# Slab surface energies and the bulk energy they need

Dear colleague,

The surface energy of TiO$_2$(110) is obtained from slabs by subtracting a bulk energy once per layer, so an error in that bulk energy is counted once per layer too. Below I derive the resulting linear drift, prove that a bulk energy taken from the slabs themselves removes it, and work out what the odd-even oscillation in layer number does to that remedy.

## 1. Geometry and premises

**The layer.** Rutile is tetragonal, with lattice vectors of lengths $a$, $a$ and $c$ along [100], [010] and [001]. The lattice vectors $[1\bar10]$ and [001] lie in the (110) plane, are perpendicular to each other and have lengths $\sqrt2\,a$ and $c$. They span a surface cell of area

$$A=\sqrt2\,a\,c .$$

The lattice vector [100] makes an angle of 45° with the surface normal, so its normal component is $a/\sqrt2$. A layer of this thickness has, per surface cell, the volume

$$A\,\frac{a}{\sqrt2}=a^2c ,$$

which is the volume of one bulk unit cell. Since [100] is a lattice vector, it carries each layer into the next. Each layer therefore holds the contents of one bulk cell, and adding a layer adds one bulk cell of material per surface cell.

**Premise 1.** A slab of $N$ layers has $N$ times the composition of one layer. The area $A$ and the terminations of its two faces are the same for every $N$. The faces are clean, and all energies are static energies per surface cell, without vibrations.

**Premise 2.** All slabs are computed with the same numerical settings, and their energies have the form

$$E_N=N e+2A\gamma+r_N,\qquad r_N\to0\ \text{ as }\ N\to\infty. \tag{1}$$

Here $e$ is the bulk energy per layer implicit in the slabs, $\gamma$ is the surface energy averaged over the two faces, and $r_N$ is the finite-thickness remainder. An odd-even oscillation is a remainder whose sign alternates with $N$.

Equation (1) fixes $e$ and $\gamma$ uniquely. Suppose that $e'$, $\gamma'$ and $r'_N\to0$ described the same energies. Subtracting the two forms gives

$$N(e-e')+2A(\gamma-\gamma')=r'_N-r_N\to0 .$$

The left side can stay bounded only if $e=e'$, and it then tends to zero only if $\gamma=\gamma'$.

**Premise 3.** A separate bulk calculation returns the energy per layer

$$\varepsilon=e+\delta ,$$

with a mismatch $\delta$ that does not depend on $N$.

For any trial bulk energy $x$, I define the surface-energy estimate from slab $N$ as

$$\gamma_N(x)=\frac{E_N-Nx}{2A}. \tag{2}$$

The factor 2 counts the two faces.

## 2. The linear divergence

Put $x=\varepsilon$ into (2) and use (1):

$$\gamma_N(\varepsilon)=\frac{Ne+2A\gamma+r_N-N(e+\delta)}{2A}.$$

The terms $Ne$ cancel, which leaves

$$\boxed{\;\gamma_N(\varepsilon)-\gamma=-\frac{N\delta}{2A}+\frac{r_N}{2A}\;} \tag{3}$$

A separate bulk energy that is too high ($\delta>0$) makes the surface energy too low, by an amount that grows with thickness.

To see that the oscillation cannot stop this growth, note that a convergent sequence is bounded, so there is an energy $r_{\max}$ with $|r_N|\le r_{\max}$ for all $N$. The triangle inequality applied to (3) gives

$$|\gamma_N(\varepsilon)-\gamma|\ \ge\ \frac{N|\delta|-r_{\max}}{2A}.$$

For $\delta\ne0$ the right side exceeds any bound once $N$ is large enough. For $\delta=0$ equation (3) gives $\gamma_N\to\gamma$. Among all fixed bulk energies, $e$ is thus the one value for which the estimates converge. Making the slabs thicker reduces the second term of (3) to zero while it enlarges the first.

## 3. The bulk energy as a slope

Equation (1) is a straight line in $N$ plus a remainder. Its slope is $e$, so let us fit it.

**The fit.** Take the $M\ge2$ slabs with $N=m+1,\dots,L$, where $L=m+M$ is the thickest slab and $m$ is a fixed number of thin slabs left out. Minimise

$$\sum_N (E_N-\alpha-sN)^2$$

over the intercept $\alpha$ and the slope $s$. A bar denotes the mean over the $M$ slabs. The derivative with respect to $\alpha$ vanishes when

$$\alpha=\bar E-s\bar N . \tag{4}$$

Insert this into the condition from the derivative with respect to $s$, which is $\sum_N N(E_N-\alpha-sN)=0$:

$$\sum_N N\big[(E_N-\bar E)-s(N-\bar N)\big]=0 .$$

The square bracket sums to zero over the slabs, so the factor $N$ may be replaced by $N-\bar N$. Since $\sum_N(N-\bar N)\bar E=0$, the result is

$$s=\frac1S\sum_N(N-\bar N)E_N,\qquad S=\sum_N(N-\bar N)^2 . \tag{5}$$

To evaluate $S$, count the slabs by $j=N-m=1,\dots,M$, whose mean is $(M+1)/2$:

$$S=\frac{M(M+1)(2M+1)}6-\frac{M(M+1)^2}4=\frac{M(M^2-1)}{12}. \tag{6}$$

**The error of the slope.** Insert (1) into (5). The constant $2A\gamma$ drops out because $\sum_N(N-\bar N)=0$. The term $Ne$ contributes $e$ because $\sum_N(N-\bar N)N=S$. Hence

$$s=e+\eta,\qquad \eta=\frac1S\sum_N(N-\bar N)\,r_N . \tag{7}$$

The separate energy $\varepsilon$ occurs nowhere in this construction, so $\delta$ cannot enter $s$. What remains is $\eta$, and it will be multiplied by $L$ in the surface energy. We must therefore show that $L\eta$ tends to zero, which is more than $\eta\to0$.

**Convergence.** Every slab in the fit satisfies $|N-\bar N|\le(M-1)/2$. With (6),

$$|\eta|\le\frac{12}{M(M^2-1)}\,\frac{M-1}{2}\sum_N|r_N|
=\frac{6}{M+1}\,\overline{|r|},\qquad \overline{|r|}=\frac1M\sum_N|r_N| .$$

Multiplying by $L=m+M$ gives

$$|L\eta|\le\frac{6(m+M)}{M+1}\,\overline{|r|}. \tag{8}$$

As $M$ grows at fixed $m$, the prefactor tends to 6. The mean $\overline{|r|}$ tends to zero, because the running mean of a sequence that tends to zero also tends to zero (Cesàro's theorem). Therefore $L\eta\to0$, and the estimate from the thickest slab obeys

$$\boxed{\;\gamma_L(s)-\gamma=\frac{r_L-L\eta}{2A}\ \to\ 0\;} \tag{9}$$

The linear divergence is gone, and the proof used no property of the remainder except $r_N\to0$. An odd-even oscillation is covered.

The intercept leads to the same limit. From (4), (1) and (7),

$$\frac{\alpha}{2A}=\gamma+\frac{\bar r-\bar N\eta}{2A}.$$

Since $|\bar r|\le\overline{|r|}$ and $\bar N\le L$, both error terms tend to zero.

**Repairing a finished table.** Suppose you hold a list of estimates $\gamma_N(\varepsilon)$ but not the energies behind them. Fit a straight line to these estimates against $N$ and call its slope $t$. Formula (5) is linear in the fitted data, and the data here are $(E_N-N\varepsilon)/(2A)$, so

$$t=\frac{s-\varepsilon}{2A}=-\frac{\delta-\eta}{2A}.$$

Definition (2) then gives

$$\gamma_N(s)=\gamma_N(\varepsilon)+\frac{N(\varepsilon-s)}{2A}=\gamma_N(\varepsilon)-Nt . \tag{10}$$

Subtracting the fitted drift, $N$ times the slope, from each entry is equivalent to replacing the bulk energy by $s$.

## 4. Slopes from two slabs and the odd-even oscillation

A slope can also be taken from two slabs that differ by $p$ layers:

$$s_p=\frac{E_N-E_{N-p}}p=e+\frac{r_N-r_{N-p}}p .$$

With this slope in (2), the surface energy has the error

$$\gamma_N(s_p)-\gamma=\frac1{2A}\left[r_N-\frac Np\,(r_N-r_{N-p})\right]. \tag{11}$$

The mismatch $\delta$ is again absent. The remainder, however, now enters through a difference multiplied by $N$, and parity matters. Neighbouring slabs ($p=1$) have remainders of opposite sign, whose magnitudes add in the difference. Slabs of equal parity ($p=2$) have remainders of the same sign, whose magnitudes subtract.

**Slowly decaying oscillation.** Let $r_N=(-1)^NK/N$ with a constant energy $K\neq0$. For $p=1$,

$$N(r_N-r_{N-1})=(-1)^NK\left(1+\frac N{N-1}\right),$$

which approaches $+2K$ for even $N$ and $-2K$ for odd $N$. The estimate (11) then stays bounded but does not converge. For $p=2$,

$$\frac N2(r_N-r_{N-2})=(-1)^N\frac K2\left(1-\frac N{N-2}\right)=-(-1)^N\frac K{N-2}\to0 ,$$

so the estimate converges to $\gamma$. For this remainder the parity of the two slabs decides whether the remedy works.

**Exponentially decaying oscillation.** Let $r_N=B(-q)^N$ with $B\neq0$ and $0<q<1$. Then

$$s_1-e=B(-q)^N\left(1+\frac1q\right),\qquad
s_2-e=\frac{B(-q)^N}2\left(1-\frac1{q^2}\right),$$

and the ratio of the two errors is

$$\frac{s_2-e}{s_1-e}=\frac12\left(1-\frac1q\right)=-\frac{1-q}{2q}. \tag{12}$$

The ratio is negative, so $e$ lies between $s_1$ and $s_2$. Its magnitude is below one when $q>1/3$, and then the equal-parity slope is the closer of the two. Since $Nq^N\to0$, both choices give a convergent surface energy.

The fit of Section 3 converges more slowly for this remainder. The sums of $r_N$ and of $N r_N$ over all $N>m$ are finite; call them $R_0$ and $R_1$. The first is a geometric series,

$$R_0=\frac{B(-q)^{m+1}}{1+q}.$$

For large $M$ the two sums over the fitted slabs approach $R_0$ and $R_1$ exponentially fast. With $\bar N=m+(M+1)/2$, equations (6) and (7) give

$$M L\eta\ \to\ \lim_{M\to\infty}\frac{12\,M(m+M)\,(R_1-\bar N R_0)}{M(M^2-1)}=-6R_0 .$$

By (9) the error of $\gamma_L(s)$ therefore approaches

$$\frac{6R_0}{2AM}, \tag{13}$$

which falls as $1/M$, whereas the two-slab errors fall as $Nq^N$. The thin slabs keep their weight in the fit, and their oscillation leaves this tail. Raising $m$ by one multiplies $R_0$ by $-q$ and so reduces its magnitude.

## 5. Numerical illustration for TiO$_2$(110)

The surface cell uses the compiled lattice constants of rutile at 295 K (Burdett 1987), $a$ = 4.59308 Å and $c$ = 2.95889 Å. They give $A$ = 19.2 Å$^2$ and a layer thickness $a/\sqrt2$ = 3.25 Å.

The energies belong to a model with the exponentially decaying oscillation of Section 4. Its assumed parameters are:

- bulk energy per layer $e$ = −50 eV,
- surface energy $\gamma$ = 0.5 J/m$^2$,
- mismatch $\delta$ = 20 meV per layer,
- oscillation amplitude $B$ = 0.2 eV and decay factor $q$ = 0.6.

The surface energies below are consequently those of the model, not measured properties of TiO$_2$. The fits start at three layers ($m=2$) and end at $L$. The two-slab slopes use slab $L$ together with slab $L-1$ or $L-2$. All estimates are in J/m$^2$.

| $L$ | separate bulk, $\gamma_L(\varepsilon)$ | neighbours, $\gamma_L(s_1)$ | equal parity, $\gamma_L(s_2)$ | fit, $\gamma_L(s)$ |
|---|---|---|---|---|
| 6 | 0.4539 | 0.4417 | 0.5246 | 0.4748 |
| 10 | 0.4171 | 0.4871 | 0.5050 | 0.4899 |
| 20 | 0.3333 | 0.4998 | 0.5001 | 0.4959 |
| 40 | 0.1666 | 0.5000 | 0.5000 | 0.4981 |

**The drift.** By (3), each added layer shifts the first estimate by $-\delta/(2A)$ = −0.00834 J/m$^2$, apart from the change in $r_N$. The straight line $\gamma-N\delta/(2A)$ reaches zero at $N=2A\gamma/\delta$ = 60.0. Beyond this thickness the line assigns a negative surface energy to a model surface whose surface energy is positive.

**The slopes.** At $L$ = 10 the errors of the three slopes are $s_1-e$ = 3.22 meV, $s_2-e$ = −1.07 meV and $s-e$ = 2.54 meV. The first two have opposite signs, as (12) requires. All three are smaller in magnitude than $\delta$, and the equal-parity slope gives the surface energy closest to $\gamma$. The intercept of the same fit gives $\alpha/(2A)$ = 0.4917 J/m$^2$.

At $L$ = 6 the neighbour slope gives a larger error than the separate bulk energy does. The oscillation is still strong there, and (11) multiplies it by $N$. For this exponentially decaying remainder the neighbour slope thus gives the correct limit of thick slabs, but not an improvement at every thickness.

**The tail of the fit.** At $L$ = 40 the fitted estimate is off by −0.00186 J/m$^2$, and the limiting form (13) gives −0.00178 J/m$^2$. The separate bulk energy is off by −0.333 J/m$^2$ at the same thickness. From the thinnest to the thickest row the error of the separate-bulk estimate grows, while the error of the fitted estimate shrinks.

The number of layers $L$ in the thickest slab runs from 6 to 40 for the plotted estimates $\gamma_L(\varepsilon)$ and $\gamma_L(s)$, with $\delta$ = 20 meV, $B$ = 0.2 eV, $q$ = 0.6 and $m=2$ held fixed. The separate-bulk estimates follow the straight drift line away from $\gamma$ = 0.5 J/m$^2$, with a visible oscillation only for thin slabs. The fitted estimates approach $\gamma$ from below.

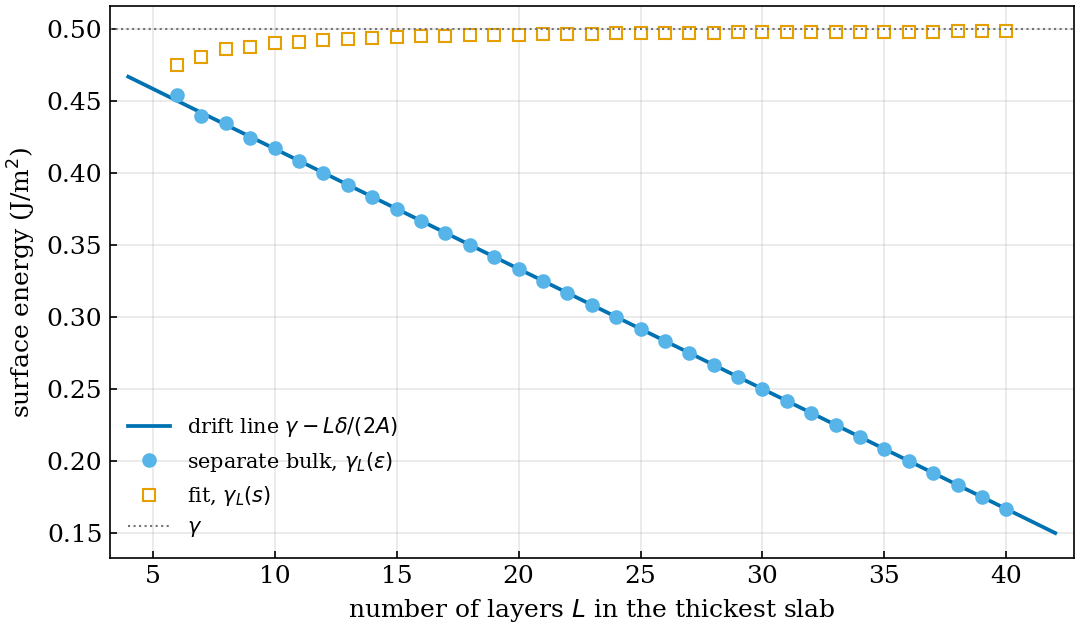

